# Energy release rate of a mode I crack in an orthotropic crystal

## Premises and conventions

I take a straight crack with its tip at the origin, axis 1 along the direction of advance, axis 2 normal to the crack plane and axis 3 along the front. The premises are:

- Strains are small, the material is linear elastic, and the deformation is plane strain.
- The coordinate planes are symmetry planes of the crystal, and the load is symmetric about the crack plane.
- The crack faces carry no traction, and the crack advances straight ahead under fixed grips.
- Near the tip the stress is a term in $r^{-1/2}$ plus bounded terms. $K_I$ varies continuously with crack length.

Tension is positive and $\gamma_{12}=2\varepsilon_{12}$. The stress intensity factor is defined by the stress ahead of the tip,
$$\sigma_{22}(x_1,0)=\frac{K_I}{\sqrt{2\pi x_1}}+\text{bounded terms}.$$

The plane-strain compliances $b_{ij}$ are defined by
$$\varepsilon_{11}=b_{11}\sigma_{11}+b_{12}\sigma_{22},\quad \varepsilon_{22}=b_{12}\sigma_{11}+b_{22}\sigma_{22},\quad \gamma_{12}=b_{66}\sigma_{12}.$$
I assume that they give a positive strain energy for every nonzero in-plane stress. $G$ is the energy released per unit area of crack advance.

## Step 1: the characteristic equation

Equilibrium without body force holds if I write $\sigma_{11}=\phi_{,22}$, $\sigma_{22}=\phi_{,11}$, $\sigma_{12}=-\phi_{,12}$. Compatibility, $\varepsilon_{11,22}+\varepsilon_{22,11}=\gamma_{12,12}$, then becomes
$$b_{11}\frac{\partial^4\phi}{\partial x_2^4}+(2b_{12}+b_{66})\frac{\partial^4\phi}{\partial x_1^2\,\partial x_2^2}+b_{22}\frac{\partial^4\phi}{\partial x_1^4}=0.$$
A function $\phi=F(x_1+\mu x_2)$ solves this if
$$P(\mu)=b_{11}\mu^4+(2b_{12}+b_{66})\mu^2+b_{22}=0.$$

For real $\mu$, $P(\mu)$ is twice the energy density of the stress $(\sigma_{11},\sigma_{22},\sigma_{12})=(\mu^2,1,-\mu)$, so it is positive and no root is real. The coefficients are real, so the roots come in conjugate pairs, and two of them, $\mu_1$ and $\mu_2$, lie in the upper half-plane. I take them as distinct.

My result will need their sum and product. Because $P$ is real and even, $\mu\to-\bar\mu$ maps the pair $\{\mu_1,\mu_2\}$ onto itself. Either both are purely imaginary, or $\mu_2=-\bar\mu_1$. In both cases $\mu_1\mu_2$ is negative and $\mu_1+\mu_2$ is $i$ times a positive number. The four roots are $\pm\mu_1,\pm\mu_2$, so comparing coefficients gives
$$\mu_1^2\mu_2^2=\frac{b_{22}}{b_{11}},\qquad \mu_1^2+\mu_2^2=-\frac{2b_{12}+b_{66}}{b_{11}}.$$
Hence
$$\mu_1\mu_2=-\sqrt{\frac{b_{22}}{b_{11}}},\qquad \mu_1+\mu_2=is,$$
$$s=\sqrt2\left[\sqrt{\frac{b_{22}}{b_{11}}}+\frac{2b_{12}+b_{66}}{2b_{11}}\right]^{1/2}.$$
The second line follows from $(\mu_1+\mu_2)^2=\mu_1^2+\mu_2^2+2\mu_1\mu_2$.

## Step 2: the singular stress field

With $z_k=x_1+\mu_kx_2$ and $\phi=2\,\mathrm{Re}\sum_kF_k(z_k)$, I set $f_k=F_k'$. Then
$$\sigma_{11}=2\,\mathrm{Re}\sum_k\mu_k^2f_k',\quad \sigma_{22}=2\,\mathrm{Re}\sum_kf_k',\quad \sigma_{12}=-2\,\mathrm{Re}\sum_k\mu_kf_k'.$$
For the singular term I put $f_k'=A_kz_k^{-1/2}$, with the branch cut along the crack.

On the upper and lower faces, at distance $r$ behind the tip, $z_k^{-1/2}=\mp i\,r^{-1/2}$. Zero traction there requires
$$\mathrm{Im}\sum_kA_k=0,\qquad \mathrm{Im}\sum_k\mu_kA_k=0.$$
Ahead of the tip $z_k=x_1$. Symmetry gives $\sigma_{12}=0$, so $\mathrm{Re}\sum_k\mu_kA_k=0$, and the definition of $K_I$ fixes $\mathrm{Re}\sum_kA_k$. Together,
$$A_1+A_2=\frac{K_I}{2\sqrt{2\pi}},\qquad \mu_1A_1+\mu_2A_2=0,$$
with the solution
$$A_1=-\frac{\mu_2}{\mu_1-\mu_2}\frac{K_I}{2\sqrt{2\pi}},\qquad A_2=\frac{\mu_1}{\mu_1-\mu_2}\frac{K_I}{2\sqrt{2\pi}}.$$

## Step 3: the crack opening

Integrating $\varepsilon_{11}$ over $x_1$ and $\varepsilon_{22}$ over $x_2$ gives, up to a rigid motion,
$$u_1=2\,\mathrm{Re}\sum_kp_kf_k,\qquad u_2=2\,\mathrm{Re}\sum_kq_kf_k,$$
$$p_k=b_{11}\mu_k^2+b_{12},\qquad q_k=b_{12}\mu_k+\frac{b_{22}}{\mu_k}.$$
I still have to check the shear strain. It requires $\mu_kp_k+q_k=-b_{66}\mu_k$, which is $P(\mu_k)/\mu_k=0$.

The singular term has $f_k=2A_kz_k^{1/2}$, and $z_k^{1/2}=\pm i\sqrt r$ on the two faces. The opening $\Delta=u_2^+-u_2^-$ is therefore
$$\Delta(r)=8\sqrt r\;\mathrm{Re}\Big(i\sum_kq_kA_k\Big).$$
The $b_{12}$ part vanishes because $\sum_k\mu_kA_k=0$. The rest is
$$\sum_kq_kA_k=b_{22}\sum_k\frac{A_k}{\mu_k}=\frac{K_I}{2\sqrt{2\pi}}\,b_{22}\,\frac{\mu_1+\mu_2}{\mu_1\mu_2}=-i\,\frac{K_I}{2\sqrt{2\pi}}\sqrt{b_{11}b_{22}}\;s.$$
So
$$\Delta(r)=4s\sqrt{b_{11}b_{22}}\;K_I\sqrt{\frac{r}{2\pi}}.$$

## Step 4: the closure integral

I let the crack advance by $\delta$ and release the traction on the new segment gradually. When the traction has fallen to $(1-t)\sigma_{22}$, linearity makes the opening $t\Delta$. The fixed grips do no work, so the energy withdrawn per unit area of the segment is
$$\int_0^1(1-t)\,\sigma_{22}\Delta\,dt=\tfrac12\sigma_{22}\Delta.$$
A point at $x_1$ ends up at distance $\delta-x_1$ behind the new tip, hence
$$G=\lim_{\delta\to0}\frac1{2\delta}\int_0^\delta\sigma_{22}(x_1)\,\Delta(\delta-x_1)\,dx_1.$$
The bounded stresses add terms of order $r$ to the opening. Their contributions to $G$ vanish at least as fast as $\sqrt\delta$, and $K_I$ at the new tip tends to $K_I$ at the old one. The singular terms leave
$$G=\lim_{\delta\to0}\frac{K_I^2\,s\sqrt{b_{11}b_{22}}}{\pi\delta}\int_0^\delta\sqrt{\frac{\delta-x_1}{x_1}}\,dx_1.$$
With $x_1=\delta\sin^2\theta$ the integral is $2\delta\int_0^{\pi/2}\cos^2\theta\,d\theta=\pi\delta/2$. Thus $G=\tfrac12K_I^2s\sqrt{b_{11}b_{22}}$, or, with $s$ written out,
$$\boxed{G=K_I^2\sqrt{\frac{b_{11}b_{22}}2}\left[\sqrt{\frac{b_{22}}{b_{11}}}+\frac{2b_{12}+b_{66}}{2b_{11}}\right]^{1/2}}$$

## Step 5: silicon, (110) crack plane, [001] front

My axes are $1=[1\bar10]$, $2=[110]$, $3=[001]$. In the cube axes $X=[100]$, $Y=[010]$ the strains are
$$\varepsilon_{XX}=\tfrac12(\varepsilon_{11}+\varepsilon_{22}+\gamma_{12}),\quad \varepsilon_{YY}=\tfrac12(\varepsilon_{11}+\varepsilon_{22}-\gamma_{12}),\quad \gamma_{XY}=\varepsilon_{22}-\varepsilon_{11}.$$
I insert them into the cubic energy density for plane strain, $\tfrac12C_{11}(\varepsilon_{XX}^2+\varepsilon_{YY}^2)+C_{12}\varepsilon_{XX}\varepsilon_{YY}+\tfrac12C_{44}\gamma_{XY}^2$, and get
$$W=\tfrac14(C_{11}+C_{12})(\varepsilon_{11}+\varepsilon_{22})^2+\tfrac14(C_{11}-C_{12})\gamma_{12}^2+\tfrac12C_{44}(\varepsilon_{22}-\varepsilon_{11})^2.$$
Differentiation gives
$$\sigma_{11}+\sigma_{22}=(C_{11}+C_{12})(\varepsilon_{11}+\varepsilon_{22}),\quad \sigma_{22}-\sigma_{11}=2C_{44}(\varepsilon_{22}-\varepsilon_{11}),\quad \sigma_{12}=\tfrac12(C_{11}-C_{12})\gamma_{12}.$$
Solving for the strains, I read off
$$b_{11}=b_{22}=\frac12\left[\frac1{C_{11}+C_{12}}+\frac1{2C_{44}}\right],\quad b_{12}=\frac12\left[\frac1{C_{11}+C_{12}}-\frac1{2C_{44}}\right],\quad b_{66}=\frac2{C_{11}-C_{12}}.$$
The boxed result then reduces to
$$G=\frac{K_I^2}{2(C_{11}+C_{12})}\sqrt{\frac{C_{11}(C_{11}+C_{12}+2C_{44})}{C_{44}(C_{11}-C_{12})}}.$$
As a check, in the isotropic limit $2C_{44}\to C_{11}-C_{12}$ the root tends to $2C_{11}/(C_{11}-C_{12})$. Then $G\to K_I^2C_{11}/(C_{11}^2-C_{12}^2)$, which is $K_I^2b_{11}$ in that limit.

## Numerical illustration

The compiled values (Oses 2018, temperature not stated) are $C_{11}$ = 165.64 GPa, $C_{12}$ = 63.94 GPa and $C_{44}$ = 79.51 GPa. I prescribe a load with $K_I$ = 0.8 MPa m$^{1/2}$.

| Quantity | Value |
|---|---|
| $b_{11}=b_{22}$ | 5.32 TPa$^{-1}$ |
| $b_{12}$ | −0.966 TPa$^{-1}$ |
| $b_{66}$ | 19.7 TPa$^{-1}$ |
| $(2b_{12}+b_{66})/(2b_{11})$ | 1.67 |
| $\mu_1/i$ | 0.578 |
| $\mu_2/i$ | 1.73 |

The two roots are distinct, as Step 1 requires. The energy release rate is

$G$ = 3.93 J/m$^2$.

This is 1.15 times $K_I^2b_{11}$. The factor is $\sqrt{(1+\rho)/2}$ with $\rho=(2b_{12}+b_{66})/(2b_{11})$, and it exceeds one here because $\rho>1$.

The full $G$ is compared with $K_I^2b_{11}$ as $C_{44}$ varies, with $C_{11}$ = 165.64 GPa, $C_{12}$ = 63.94 GPa and $K_I$ = 0.8 MPa m$^{1/2}$ held fixed. The curves cross at the isotropic value $C_{44}=(C_{11}-C_{12})/2$ = 50.9 GPa. Below it $K_I^2b_{11}$ is too large, and above it, where silicon lies, too small.

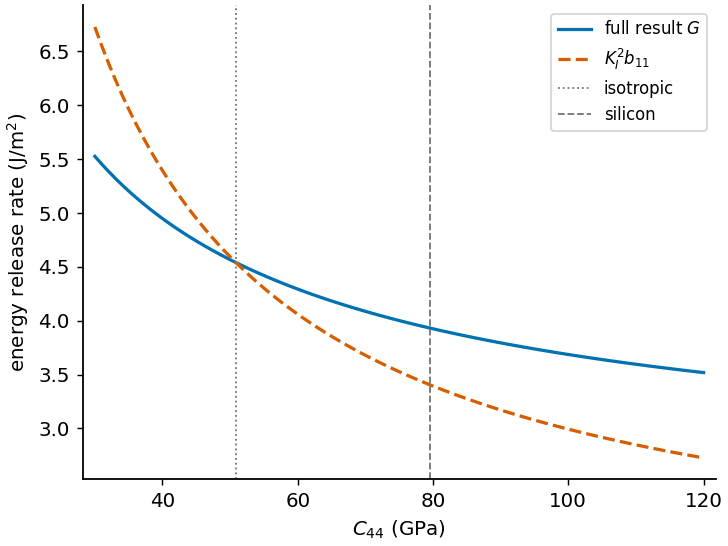

